# Mean ligand number from the volatility slope: CoCl₂ in Al₂Cl₆ vapour

**Question.** A CoCl₂ layer at 700 K is being removed through Al₂Cl₆ vapour. One condition is changed. Does the cobalt-bearing vapour pressure rise or fall, by what factor, and what happens to the mean number of ligands per vapour complex?

Six changes are treated below. Each is first reasoned through and then calculated.

## Model and conventions

The ligand L is one Al₂Cl₆ molecule. The solid evaporates as complexes with $j$ added ligands:

$$\mathrm{CoCl_2(s)} + j\,\mathrm{Al_2Cl_6(g)} \rightleftharpoons \mathrm{CoCl_2\cdot(Al_2Cl_6)}_j\mathrm{(g)},\qquad j=0,1,2.$$

The premises are:

- The vapour is ideal and in equilibrium with the solid.
- The solid has a fixed activity $a$, which is 1 unless stated otherwise.
- $p_L$ is the partial pressure of free Al₂Cl₆. Ligand bound in complexes is not counted in it, and the model contains no AlCl₃ monomer.
- $p_\text{total}=\sum_j p_j$ is the pressure of all cobalt-bearing species. Free ligand is not part of it.
- The standard pressure is $p^\circ=1$ bar, and $y=p_L/p^\circ$. The number $y$ is therefore the ligand pressure in bar.

Each complex holds one cobalt atom, so $p_\text{total}/(RT)$ is the amount of cobalt per volume of vapour.

The equilibrium constants $K_j$ at 700 K and the standard reaction enthalpies $\Delta H_j$ are assumed parameters. The enthalpies are taken as independent of temperature. All numerical results belong to this model and are not data for real cobalt chloride.

| $j$ | Complex | $K_j$ (assumed) | $\Delta H_j$ in kJ/mol (assumed) |
|---|---|---|---|
| 0 | CoCl₂ | 10⁻⁶ | 200 |
| 1 | CoAl₂Cl₈ | 0.1 | 40 |
| 2 | CoAl₄Cl₁₄ | 0.1 | −20 |

## The slope law

Equilibrium fixes each partial pressure:

$$p_j=p^\circ a K_j y^j,\qquad p_\text{total}=p^\circ a Z,\qquad Z=\sum_j K_j y^j .$$

The share of complex $j$ in the cobalt-bearing vapour is $w_j=K_jy^j/Z$. The mean ligand number is $\nu=\sum_j j\,w_j$.

Now differentiate at constant $T$ and $a$. Since $y\,\mathrm d(y^j)/\mathrm dy=j\,y^j$,

$$\frac{\partial\ln p_\text{total}}{\partial\ln p_L}=\frac{\sum_j jK_jy^j}{\sum_j K_jy^j}=\nu .$$

**The slope of the log-log volatility curve is the mean ligand number.**

A second differentiation gives the variance of $j$:

$$\frac{\partial\nu}{\partial\ln p_L}=\sum_j j^2w_j-\nu^2=\sum_{i<j}(j-i)^2\,w_iw_j\;\ge 0 .$$

The slope never decreases with $p_L$. It increases strictly as long as at least two complexes are present. In this model it runs from 0 for $p_L\to0$ to 2 for $p_L\to\infty$.

### From slope to finite change

Let $p_L$ be multiplied by $r$. Inserting $ry$ into $Z$ gives

$$\frac{p_\text{total}(ry)}{p_\text{total}(y)}=\sum_j w_j r^j ,$$

with the shares $w_j$ taken before the change. The logarithm of this factor is the integral of $\nu$ over $\ln y$. Because $\nu$ does not decrease, the integral lies between the values obtained with the slopes at the two ends:

$$r^{\nu(y)}\le\frac{p_\text{total}(ry)}{p_\text{total}(y)}\le r^{\nu(ry)} .$$

This bracket holds for $r>1$ and for $r<1$. In the second case the end slope is the smaller one, and a number below 1 raised to a smaller power is larger.

## Starting state

The ligand pressure is 0.5 bar. The model gives:

| Quantity | Value |
|---|---|
| $w_0$ | 1.33 × 10⁻⁵ |
| $w_1$ | 0.667 |
| $w_2$ | 0.333 |
| $p_\text{total}$ | 0.0750 bar |
| $\nu$ | 1.33 |

## Change 1: the ligand pressure is doubled

**Reasoning.** The slope is positive, so $p_\text{total}$ rises. The starting slope sets the least possible factor, $2^{\nu}=$ 2.52. No complex carries more than two ligands, so the factor cannot exceed $2^2=4$. The mean ligand number rises too, because its derivative is a variance.

**Calculation.** With $r=2$ the factor is

$$w_0+2w_1+4w_2 ,$$

which equals 2.67. The new mean ligand number is

$$\nu(2y)=\frac{2w_1+8w_2}{w_0+2w_1+4w_2},$$

which equals 1.50. The upper end of the bracket is thereby tightened from 4 to 2.83.

The logarithm of the factor divided by $\ln 2$ is the slope of the straight line through the two points. It is 1.42, which lies between the mean ligand numbers at the two ends. A slope read from two pressures is thus an average of $\nu$ over the interval.

## Change 2: the ligand pressure is halved

**Reasoning.** $p_\text{total}$ falls. The curve flattens towards low pressure, so the fall is weaker than the starting slope suggests. The remaining fraction is at least $2^{-\nu}=$ 0.397.

**Calculation.** With $r=1/2$ the factor is

$$w_0+\tfrac12w_1+\tfrac14w_2 ,$$

which equals 0.417. The mean ligand number drops to 1.20, and the bracket ends at 0.435.

Changes 1 and 2 together provide a better reading of the starting slope. The line from half to double the ligand pressure has the slope

$$\frac{\ln\left[p_\text{total}(2y)/p_\text{total}(y/2)\right]}{\ln4},$$

which equals 1.34. This agrees within 1 % with the value 1.33 of $\nu$ at the midpoint.

## Change 3: the activity of the solid is halved

Let the CoCl₂ be diluted in a solid solution that holds its activity at $a=1/2$. The free ligand pressure stays at 0.5 bar.

**Reasoning.** Every complex takes one CoCl₂ unit from the solid. All partial pressures therefore fall by the same factor, and the composition of the vapour stays the same.

**Calculation.** $p_\text{total}=p^\circ aZ$ is proportional to $a$, so it falls by the factor 1/2, to 0.0375 bar. The activity cancels from $w_j$, so $\nu$ remains 1.33. On a log-log plot the whole curve shifts down without a change of slope.

## Change 4: the two-ligand complex becomes more stable

Let $K_2$ be doubled while $K_0$ and $K_1$ stay fixed. At 700 K this means that the standard Gibbs energy of reaction for $j=2$ is lowered by $RT\ln2=$ 4.03 kJ/mol.

**Reasoning.** The pressure of one species doubles and the others stay, so $p_\text{total}$ rises by less than a factor of 2. The added vapour carries two ligands per complex, which is more than the present mean. The slope therefore rises.

**Calculation.** For a general multiplier $f$ of $K_2$,

$$\frac{p_\text{total}^\text{new}}{p_\text{total}}=1+(f-1)w_2,\qquad
\nu^\text{new}-\nu=\frac{(f-1)\,w_2\,(2-\nu)}{1+(f-1)w_2}.$$

With $f=2$ the pressure grows by the factor 1.33, and the mean ligand number becomes 1.50.

## Change 5: the temperature is raised to 750 K

The free ligand pressure is held at the same value in bar, and $a=1$. The slope law holds at constant temperature, so the heating step needs a companion relation. Define

$$u=\frac1R\left(\frac1{T_0}-\frac1T\right),\qquad K_j(T)=K_j(T_0)\,e^{u\,\Delta H_j},$$

where $T_0$ is the starting temperature. Heating makes $u$ positive. Differentiating $\ln Z$ at constant $y$ gives the mean reaction enthalpy:

$$\frac{\partial\ln p_\text{total}}{\partial u}=\sum_jw_j\Delta H_j\equiv\langle\Delta H\rangle .$$

Differentiating $\nu$ gives a covariance:

$$\frac{\partial\nu}{\partial u}=\sum_{i<j}(j-i)(\Delta H_j-\Delta H_i)\,w_iw_j .$$

**Reasoning.** In the starting state $\langle\Delta H\rangle$ is 20.0 kJ/mol. It is positive, so heating begins by raising $p_\text{total}$. The assumed enthalpies fall as $j$ grows, so every term of the covariance is negative. Heating strips ligands from the vapour complexes and lowers the slope.

For the size, note that $\partial\langle\Delta H\rangle/\partial u$ is the variance of $\Delta H_j$ and cannot be negative. The mean enthalpy therefore does not decrease on heating, and the factor is at least $e^{u\langle\Delta H\rangle}$ with the starting value of $\langle\Delta H\rangle$. This lower bound is 1.26. To first order, $\nu$ changes by $u$ times the covariance, which is −0.153.

**Calculation.** The factor is

$$\sum_jw_j\,e^{u\,\Delta H_j},$$

which equals 1.32. The mean ligand number at 750 K is 1.20.

At 750 K the mean ligand number rises at higher free ligand pressures than at 700 K, as the plot of $\nu$ against $p_L$ shows for the assumed $K_j$ and $\Delta H_j$. Both curves climb in two steps, from 0 to a plateau near 1 and then towards 2. The starting pressure of 0.5 bar, marked by the vertical line, lies on the second step, where heating lowers $\nu$ visibly; on the plateau between the steps it hardly matters.

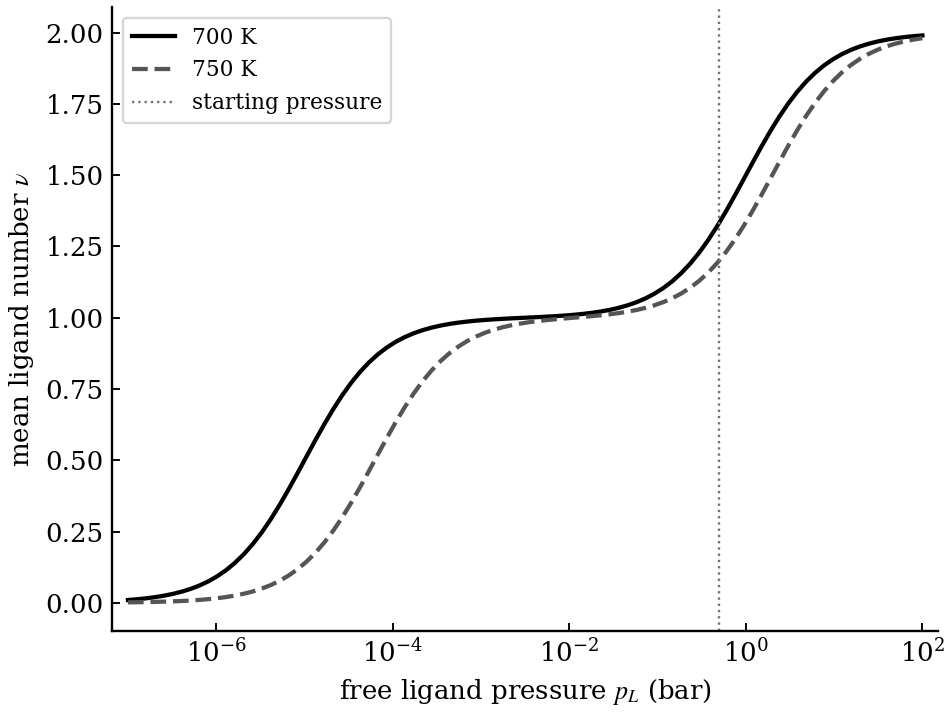

### The same heating at high ligand pressure

The sign of the temperature effect depends on the ligand pressure. At high $p_L$ the complex with $j=2$ gains weight, and its reaction enthalpy is negative. At 700 K the mean enthalpy vanishes where

$$\Delta H_0K_0+\Delta H_1K_1y+\Delta H_2K_2y^2=0 .$$

The coefficients change sign once, so there is one positive root:

$$y^*=\frac{-\Delta H_1K_1-\sqrt{(\Delta H_1K_1)^2-4\,\Delta H_2K_2\,\Delta H_0K_0}}{2\,\Delta H_2K_2}.$$

It lies at 2.00 bar. Below this pressure a small temperature rise increases $p_\text{total}$, and above it a small temperature rise decreases it.

Take a ligand pressure of 5 bar as a check. The mean enthalpy there is −10.0 kJ/mol at 700 K, and it is still negative at 750 K. Since it does not decrease on heating, it is negative throughout the interval, and $p_\text{total}$ must fall. The calculated factor is 0.926.

## Change 6: the admitted ligand is doubled in a closed vessel

So far the free ligand pressure was the controlled quantity. Now let the vessel be closed, with constant volume and temperature and with solid left over at $a=1$. The controlled quantity is the total ligand in the vapour, free and bound. Expressed as a pressure in bar it is

$$t=y+\sum_j jK_jy^j .$$

In the starting state $t$ is 0.600. It is now doubled.

**Reasoning.** Part of the added ligand is bound by the additional complexes. To find how much reaches the free vapour, differentiate $t$:

$$\frac{\mathrm d\ln t}{\mathrm d\ln y}=\frac{y+\sum_jj^2K_jy^j}{y+\sum_jjK_jy^j}\ge1 ,$$

because $j^2\ge j$ for whole numbers $j\ge0$. The complex with $j=2$ makes the inequality strict. The free ligand pressure therefore less than doubles, and $p_\text{total}$ rises by less than in change 1. The slope against admitted ligand is

$$\frac{\mathrm d\ln p_\text{total}}{\mathrm d\ln t}=\nu\,\frac{y+\sum_jjK_jy^j}{y+\sum_jj^2K_jy^j},$$

which equals 1.23 in the starting state. Reading this slope as the mean ligand number would give too low a value. Used as a constant exponent, it estimates the factor as 2.35.

**Calculation.** With $j\le2$ the condition $t^\text{new}=2t$ is a quadratic equation for the new $y$. Its positive root is

$$y^\text{new}=\frac{-(1+K_1)+\sqrt{(1+K_1)^2+16K_2t}}{4K_2}.$$

The free ligand pressure becomes 0.933 bar, compared with 1 bar in change 1. The factor in $p_\text{total}$ is 2.40, and the mean ligand number becomes 1.48.

## Summary of responses

All rows start from 0.5 bar of free ligand at 700 K. The starting mean ligand number is 1.33.

| Change | Factor in $p_\text{total}$ | New $\nu$ |
|---|---|---|
| 1. Free ligand pressure doubled | 2.67 | 1.50 |
| 2. Free ligand pressure halved | 0.417 | 1.20 |
| 3. Activity of the solid halved | 1/2 | 1.33 |
| 4. $K_2$ doubled | 1.33 | 1.50 |
| 5. Heated to 750 K | 1.32 | 1.20 |
| 6. Admitted ligand doubled, closed vessel | 2.40 | 1.48 |

To predict a new case, work in this order:

1. Identify what happens to the free ligand pressure. If it changes at constant $T$ and $a$, the slope $\nu$ gives the sign and a lower bound for the factor.
2. If the activity changes at constant $p_L$ and $T$, scale $p_\text{total}$ in proportion and keep $\nu$.
3. If an equilibrium constant changes, weight its change by the share $w_j$ of that complex.
4. If the temperature changes at constant $p_L$ and $a$, use the mean reaction enthalpy for $p_\text{total}$ and the covariance of $j$ and $\Delta H_j$ for $\nu$.